Dear colleague,

A p-i-n diode has a lower forward drop than a Schottky diode built on the same ideal non-punch-through drift layer when the current density satisfies

$$J>\frac{\varepsilon\mu_nE_c^3\,(V_{\rm pin}-V_S)}{4V_{\rm BR}^2}.\tag{1}$$

Here $\varepsilon$ is the absolute permittivity, $\mu_n$ the electron mobility, $E_c$ the critical field and $V_{\rm BR}$ the breakdown voltage. $V_{\rm pin}$ is the whole forward drop of the p-i-n diode, and the knee voltage $V_S$ is the drop across the Schottky barrier alone. I derive (1) together with both voltages, find the error you make by treating them as constants, and evaluate the crossover for a model of 4H-SiC diodes rated 3.3 kV.

## Premises and conventions

The elementary charge is $q>0$, the temperature is $T$, and $V_T=k_BT/q$. The electrostatic potential is $\psi$ and the field is $E=-\psi'$, where a prime denotes $d/dx$.

1. **Geometry.** Both diodes are one-dimensional, isothermal, in a steady state and of equal area. Each has an n-type drift layer of thickness $W=2d$, occupying $-d<x<d$, with a uniform density $N$ of fully ionised donors. The cathode, at $x=d$, is an n$^+$ region. The anode, at $x=-d$, is a metal in the Schottky diode and a p$^+$ region in the p-i-n diode. Forward current, $J>0$, flows towards $+x$.

2. **Transport.** Electrons and holes obey Boltzmann statistics and move by drift and diffusion. Their mobilities $\mu_n\ge\mu_p$ are constant, and their diffusion coefficients follow from the Einstein relation, $D_{n,p}=\mu_{n,p}V_T$.

3. **Blocking.** The depletion approximation holds, and breakdown occurs when the peak field reaches a fixed value $E_c$. The voltage $V_{\rm BR}$ is the total potential drop across the drift layer at that point, and I identify it with the rating. The depletion edge reaches the cathode just at breakdown, which defines the ideal non-punch-through layer.

4. **Schottky diode.** The current crosses a barrier of constant height $\Phi_B$ by thermionic emission with ideality factor one, and no holes are injected. The drift layer acts as a series resistor with electron density $N$ over its full thickness.

5. **p-i-n diode.** The forward-biased drift layer is quasi-neutral and in high injection, so that I set $n=p\gg N$. Pairs recombine at the rate $n/\tau$ per unit volume, with a constant lifetime $\tau$.

6. **End regions.** No electron current enters the p$^+$ anode and no hole current enters the n$^+$ cathode. The hole quasi-Fermi potential is flat from the anode contact to $x=-d$, and the electron quasi-Fermi potential is flat from $x=d$ to the cathode contact. Contacts and substrate add no resistance.

## The rating fixes the drift resistance

Under reverse bias the depleted layer carries the charge density $qN$. By Poisson's equation the magnitude of the field falls linearly from its peak at the anode, and at breakdown it is

$$|E(x)|=E_c-\frac{qN}{\varepsilon}(x+d).$$

Premise 3 requires this to vanish at $x=d$, so $qNW=\varepsilon E_c$. The voltage is the area under the triangular field profile, $V_{\rm BR}=E_cW/2$. Solving these two relations for the thickness and the doping gives

$$W=\frac{2V_{\rm BR}}{E_c},\qquad N=\frac{\varepsilon E_c^2}{2qV_{\rm BR}}.\tag{2}$$

The argument does not depend on what the anode is made of, so (2) holds for both diodes.

When the layer conducts with the electrons supplied by its donors, its conductivity is $q\mu_nN$. Its resistance times area is then

$$R=\frac{W}{q\mu_nN}=\frac{4V_{\rm BR}^2}{\varepsilon\mu_nE_c^3}.\tag{3}$$

One power of $V_{\rm BR}$ comes from the greater thickness that a higher rating requires, and the other from the lower doping.

## Forward drop of the Schottky diode

The thermionic emission law relates the current to the voltage $V_S$ across the barrier:

$$J=J_S\left(e^{V_S/V_T}-1\right),\qquad J_S=A^*T^2e^{-\Phi_B/k_BT},$$

where $A^*$ is the Richardson constant. Inverting gives $V_S=V_T\ln(1+J/J_S)$. I work at $J\gg J_S$ and drop the 1, which changes $V_S$ by $V_T\ln(1+J_S/J)<V_TJ_S/J$. Adding the ohmic drop of the layer gives the terminal voltage of the unipolar diode,

$$V_{\rm uni}(J)=V_S(J)+RJ,\qquad V_S(J)=V_T\ln\frac{J}{J_S}.\tag{4}$$

Premise 4 needs a barrier to remain on the semiconductor side. In the neutral layer the Fermi level lies $k_BT\ln(N_c/N)$ below the conduction band edge, with $N_c$ the effective density of states of that band. The remaining band bending is therefore

$$\frac{\Phi_B}{q}-V_T\ln\frac{N_c}{N}-V_S=V_T\ln\frac{J_F}{J},\qquad J_F=A^*T^2\frac{N}{N_c},$$

and I restrict (4) to $J<J_F$.

## The injected carriers in the p-i-n diode

With $n=p$, the electron and hole current densities are

$$J_n=q\mu_n\,(nE+V_Tn'),\qquad J_p=q\mu_p\,(nE-V_Tn').$$

Their sum $J$ is independent of $x$ in the steady state. Adding the two equations and solving for the field gives

$$E=\frac{J}{q(\mu_n+\mu_p)\,n}-\eta V_T\frac{n'}{n},\qquad \eta=\frac{\mu_n-\mu_p}{\mu_n+\mu_p},\tag{5}$$

with $0\le\eta<1$. The first term is the ohmic field in a layer whose conductivity is set by the injected carriers. The second arises because the two carriers have different diffusion coefficients. Substituting (5) back into the currents eliminates the field:

$$J_n=\frac{1+\eta}{2}J+qD_an',\qquad J_p=\frac{1-\eta}{2}J-qD_an',\tag{6}$$

where the ambipolar diffusion coefficient is

$$D_a=\frac{2\mu_n\mu_p}{\mu_n+\mu_p}V_T.$$

Continuity of the hole current requires $J_p'=-qn/\tau$. Since $J$ is constant, (6) turns this into

$$n''=\frac{n}{L^2},\qquad L=\sqrt{D_a\tau}.\tag{7}$$

Premise 6 supplies the boundary conditions $J_n(-d)=0$ and $J_p(d)=0$. By (6) they fix the slopes at the two ends:

$$n'(-d)=-\frac{(1+\eta)J}{2qD_a},\qquad n'(d)=\frac{(1-\eta)J}{2qD_a}.$$

Introduce the scaled position $u=x/L$ and the scaled half-thickness $a=d/L$. The general solution of (7) is a combination of $\cosh u$ and $\sinh u$. The difference of the two boundary conditions fixes the coefficient of $\cosh u$, and their sum fixes that of $\sinh u$. Using $L/D_a=\tau/L$, the result is

$$n(x)=\frac{J\tau}{2qL}\,g(u),\qquad g(u)=\frac{\cosh u}{\sinh a}-\eta\,\frac{\sinh u}{\cosh a}.\tag{8}$$

The odd term integrates to zero across the layer and the even term gives $\int_{-a}^{a}g\,du=2$. Hence

$$q\int_{-d}^{d}n\,dx=J\tau.\tag{9}$$

The stored charge is proportional to the current, and by (8) the shape of its distribution is independent of the current. The conductivity at every point thus rises in proportion to $J$. This is the conductivity modulation from which the weak current dependence of $V_{\rm pin}$ will follow.

Two properties of $g$ are needed below. Its values at the ends are

$$g(\mp a)=\coth a\,\left(1\pm\eta\tanh^2a\right).\tag{10}$$

Further, with $\beta=\eta\tanh a$ and $u_0$ defined by $\tanh u_0=\beta$, the addition theorem for the hyperbolic cosine gives

$$g(u)=\frac{\sqrt{1-\beta^2}}{\sinh a}\,\cosh(u-u_0).\tag{11}$$

Since $0\le u_0<a$, the density has its minimum inside the layer, at $u_0$, where $g=\sqrt{1-\beta^2}/\sinh a$. It takes its largest value at the anode end.

## Forward drop of the p-i-n diode

Define the quasi-Fermi potentials $\phi_n$ and $\phi_p$ by

$$n=n_i\,e^{(\psi-\phi_n)/V_T},\qquad p=n_i\,e^{(\phi_p-\psi)/V_T}.$$

The intrinsic density is $n_i=\sqrt{N_cN_v}\,e^{-E_g/2k_BT}$, where $E_g$ is the band gap and $N_v$ the effective density of states of the valence band. By premise 6 the terminal voltage is $V_{\rm pin}=\phi_p(-d)-\phi_n(d)$. Adding and subtracting the electrostatic potential at each end splits it into three parts:

$$V_{\rm pin}=\left[\phi_p-\psi\right]_{-d}+\left[\psi(-d)-\psi(d)\right]+\left[\psi-\phi_n\right]_{d}.$$

The first bracket equals $V_T\ln[p(-d)/n_i]$ and the last equals $V_T\ln[n(d)/n_i]$. The middle one is the integral of the field. With $p=n$,

$$V_{\rm pin}=V_T\ln\frac{n(-d)\,n(d)}{n_i^2}+V_M,\qquad V_M=\int_{-d}^{d}E\,dx.\tag{12}$$

To evaluate $V_M$, insert (8) into (5). The factor $J$ in the ohmic term cancels against the factor $J$ in $n$, and the second term integrates to a logarithm:

$$V_M=\frac{2L^2}{(\mu_n+\mu_p)\tau}\int_{-a}^{a}\frac{du}{g(u)}+\eta V_T\ln\frac{g(-a)}{g(a)}.$$

The prefactor of the integral is $2D_a/(\mu_n+\mu_p)=(1-\eta^2)V_T$. An antiderivative of $1/\cosh u$ is $\arctan(\sinh u)$, so (11) gives

$$\int_{-a}^{a}\frac{du}{g}=\frac{\sinh a}{\sqrt{1-\beta^2}}\left[\arctan\sinh(a-u_0)+\arctan\sinh(a+u_0)\right].$$

The bracket is an angle between $0$ and $\pi$. By the addition theorem its tangent is $2\sinh a\cosh u_0/(\cosh^2u_0-\sinh^2a)$, which has the double-angle form $2t/(1-t^2)$ with $t=\sinh a/\cosh u_0=\sqrt{1-\beta^2}\,\sinh a$. The bracket therefore equals $2\arctan t$. Taking the end values from (10), I obtain

$$\frac{V_M}{V_T}=\frac{2(1-\eta^2)\sinh a}{\sqrt{1-\beta^2}}\arctan\!\left(\sqrt{1-\beta^2}\,\sinh a\right)+\eta\ln\frac{1+\eta\tanh^2a}{1-\eta\tanh^2a}.\tag{13}$$

The drop across the modulated layer is independent of the current. For small $a$ the two terms tend to $2(1-\eta^2)a^2$ and $2\eta^2a^2$, so $V_M\to2a^2V_T$. For large $a$ the arctangent tends to $\pi/2$ and $\beta$ tends to $\eta$, so $V_M$ grows as $(\pi/2)\sqrt{1-\eta^2}\,e^{a}V_T$. A small drop across the layer thus requires that its half-thickness not exceed a few diffusion lengths.

In the first term of (12) each of the two densities is proportional to $J$. With (8) and (10) the terminal voltage becomes

$$V_{\rm pin}(J)=2V_T\ln\frac{J}{J_P}+V_M,\qquad J_P=\frac{2qn_iL\tanh a}{\tau\sqrt{1-\eta^2\tanh^4a}}.\tag{14}$$

This is the sense in which the p-i-n drop is nearly constant: a tenfold increase of the current raises it by $2V_T\ln10$, whereas the same increase multiplies the term $RJ$ in (4) by ten. Through $n_i$, the voltage (14) contains the additive term $E_g/q$, just as $V_S$ contains $\Phi_B/q$ through $J_S$.

## The crossover

Let $\Delta(J)=V_{\rm pin}(J)-V_S(J)$. Subtracting (14) from (4) gives

$$V_{\rm uni}-V_{\rm pin}=RJ-\Delta(J).\tag{15}$$

The p-i-n diode has the lower drop when this is positive, that is, when $J>\Delta/R$. Inserting $R$ from (3) yields (1), with both voltages taken at the current density in question. The crossover current density $J_\times$, at which the two drops are equal, obeys

$$\boxed{\,J_\times=\frac{\varepsilon\mu_nE_c^3}{4V_{\rm BR}^2}\,\Delta(J_\times)\,}\tag{16}$$

Because $\Delta$ depends on $J$, it remains to show that (1) defines a threshold. The coefficients of $\ln J$ in (14) and (4) are $2V_T$ and $V_T$. For any reference current density $J_r$, therefore,

$$\Delta(J)=\Delta(J_r)+V_T\ln\frac{J}{J_r}.\tag{17}$$

Choose $J_r=V_T/R$ for the moment, and define $y=RJ/V_T$ and $\Lambda=\Delta(V_T/R)/V_T$, the latter evaluated from the formulas (4) and (14). Equation (15) becomes

$$\frac{V_{\rm uni}-V_{\rm pin}}{V_T}=y-\ln y-\Lambda.\tag{18}$$

The right side has the derivative $1-1/y$. It falls to a minimum of $1-\Lambda$ at $y=1$ and rises without bound on either side. If $\Lambda\le1$ it is nowhere negative, and the drops do not cross. If $\Lambda>1$ there are two roots, one on each side of $y=1$.

The lower root satisfies $y=e^{y-\Lambda}<e^{1-\Lambda}$, a bound that I use below to test it against the high-injection premise. The upper root, $y_\times$, gives the crossover $J_\times=y_\times V_T/R$. In the range $J>V_T/R$ the difference (18) increases monotonically, so the Schottky diode has the lower drop below $J_\times$ and the p-i-n diode has the lower drop above it.

The upper root can be bracketed in closed form. From $y_\times=\Lambda+\ln y_\times$ and $y_\times>1$ follows $y_\times>\Lambda$, and hence $y_\times>\Lambda+\ln\Lambda$. The logarithm lies below its tangent at $\Lambda$, so $\ln y_\times<\ln\Lambda+(y_\times-\Lambda)/\Lambda$. Inserting this in the equation for $y_\times$ and solving gives the upper bound in

$$\Lambda+\ln\Lambda<y_\times<\Lambda+\frac{\Lambda}{\Lambda-1}\ln\Lambda.\tag{19}$$

## Treating the two voltages as constants

Suppose that you take $V_{\rm pin}$ and $V_S$ at one convenient current density $J_r$ and use them in (1) as constants. Your estimate of the crossover is then $J_1=\Delta(J_r)/R$. By (16) and (17), $J_\times-J_1=(V_T/R)\ln(J_\times/J_r)$, so the relative error is

$$\frac{J_\times-J_1}{J_\times}=\frac{V_T}{\Delta(J_\times)}\ln\frac{J_\times}{J_r}.\tag{20}$$

If $J_r$ lies within a factor of ten of the crossover, the magnitude of this error is at most $V_T\ln10/\Delta(J_\times)$. The constant-voltage form of (1) is thus justified when the difference between the p-i-n drop and the knee is large compared with $V_T$.

Three further consequences bear on how you use the formula. First, $V_S$ is the barrier voltage at the working current. By (4), the tangent to the Schottky characteristic at $J_r$ meets the voltage axis at $V_S(J_r)-V_T$, so you must add $V_T$ to a knee obtained by that extrapolation.

Second, an additional series resistance common to both diodes adds the same voltage to (4) and (14). It cancels in (15) and leaves $J_\times$ unchanged.

Third, at fixed $\Delta$ and fixed $\varepsilon$, $\mu_n$ and $E_c$, doubling the rating divides the crossover current density by four. At fixed lifetime, however, $a=V_{\rm BR}/(E_cL)$ grows with the rating and changes $\Delta$ through (13) and (14), and by (17) $\Delta(J_\times)$ also shifts with $J_\times$ itself. By (16), doubling the rating therefore multiplies $J_\times$ by one quarter of the ratio of the new $\Delta(J_\times)$ to the old, each taken at its own crossover.

## Range of validity

The result rests on premises 1 to 6, and three of their conditions can be checked from the solution. Equation (4) requires $J_S\ll J<J_F$. Boltzmann statistics require the largest density, $n(-d)$, to lie well below $N_c$ and $N_v$. High injection requires the smallest density, given by (8) and (11), to lie well above $N$.

For the last condition, (3) and (9) give the mean injected density $\bar n$ in a simple form:

$$\frac{\bar n}{N}=\frac{J\tau}{qWN}=\frac{\mu_n\tau RJ}{W^2}.\tag{21}$$

At the lower root of (18) this ratio is less than $\mu_n\tau V_T\,e^{1-\Lambda}/W^2$. Whenever that bound is below one, the lower root lies outside high injection and is not a crossing of the diodes described here.

## Illustration: 4H-SiC diodes rated 3.3 kV

I take $V_{\rm BR}=$ 3.3 kV and $T=$ 300 K, so that $V_T=$ 25.9 mV. The band gap of 4H-SiC is the compiled value $E_g=$ 3.26 eV (Deguchi 2016), which is listed without a temperature and which I use at $T$. All other parameters are assumed round values, so the results below belong to this model of the two diodes.

| Assumed parameter | Value |
|---|---|
| Relative permittivity $\varepsilon/\varepsilon_0$ | 10 |
| Critical field $E_c$ | 2 MV/cm |
| Electron mobility $\mu_n$ | 800 cm²/(V s) |
| Hole mobility $\mu_p$ | 100 cm²/(V s) |
| Lifetime $\tau$ | 1000 ns |
| Density of states $N_c$ | 2 × 10¹⁹ cm⁻³ |
| Density of states $N_v$ | 3 × 10¹⁹ cm⁻³ |
| Barrier height $\Phi_B$ | 1.2 eV |
| Richardson constant $A^*$ | 150 A/(cm² K²) |

Equations (2) and (3) give a layer with $W=$ 33 µm, $N=$ 3.35 × 10¹⁵ cm⁻³ and $R=$ 7.69 mΩ cm². The Schottky barrier has $J_S=$ 9.36 × 10⁻¹⁴ A/cm².

For the p-i-n diode, $\eta=$ 0.778, $D_a=$ 4.60 cm²/s and $L=$ 21.4 µm, so that $a=$ 0.770. Equation (13) then gives a drop across the modulated layer of $V_M=$ 26.2 mV. With $n_i=$ 1.01 × 10⁻⁸ cm⁻³, equation (14) has $J_P=$ 4.77 × 10⁻²⁴ A/cm², and $V_{\rm pin}$ rises by 119 mV per decade of current.

At a reference current density $J_r=$ 100 A/cm² the p-i-n drop is 3.041 V and the knee is 0.895 V, a difference of 2.146 V. Used as constants in (1), they give $J_1=$ 279 A/cm².

Keeping the logarithms, I find $\Lambda=$ 79.6, and (19) places the crossover between 282.5 and 282.7 A/cm². The upper root of (18) is $y_\times=$ 84.1, which gives $J_\times=$ 283 A/cm². The constant-voltage estimate is low by 1.2 percent, in agreement with (20). The table shows the drops below, at and above the crossover.

| $J$ (A/cm²) | $V_S$ (V) | $RJ$ (V) | $V_{\rm uni}$ (V) | $V_{\rm pin}$ (V) |
|---|---|---|---|---|
| 100 | 0.895 | 0.769 | 1.663 | 3.041 |
| 283 | 0.921 | 2.173 | 3.095 | 3.095 |
| 500 | 0.936 | 3.844 | 4.780 | 3.124 |

The three conditions of validity are met over this range. All three currents lie far above $J_S$ and below $J_F=$ 2260 A/cm². At the lowest current the smallest injected density is 44 times $N$. At the highest current the largest density is 1.49 × 10¹⁸ cm⁻³, less than a tenth of either $N_c$ or $N_v$. At the lower root of (18), equation (21) bounds $\bar n/N$ by 1.4 × 10⁻³⁴, so that root is excluded.

In this model of 3.3 kV 4H-SiC diodes the two forward characteristics therefore cross at 283 A/cm² and 3.09 V, and the p-i-n diode has the lower drop above that current density.

The gap $\Delta$ between the p-i-n drop and the knee $V_S$ hardly changes with the current, while the Schottky drop $V_{\rm uni}$ climbs almost linearly across it and meets $V_{\rm pin}$ at $J_\times$, where $RJ=\Delta$. The curves are (4) and (14) plotted against $J$ for $V_{\rm BR}=$ 3.3 kV, $T=$ 300 K and the assumed parameters above.

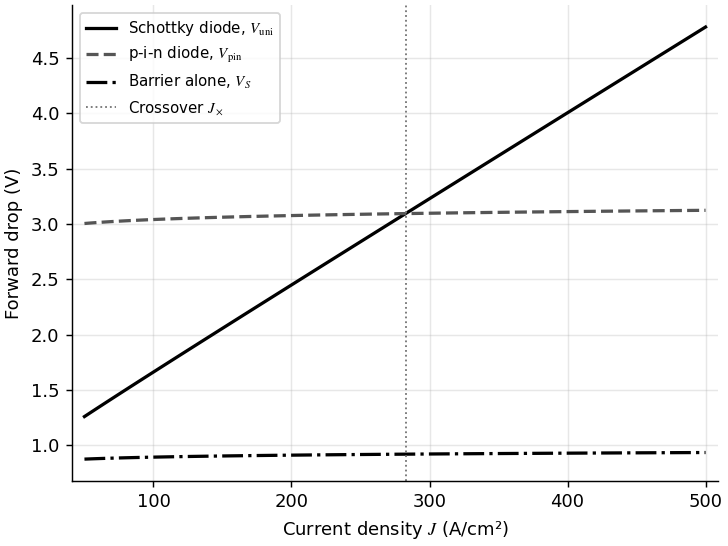

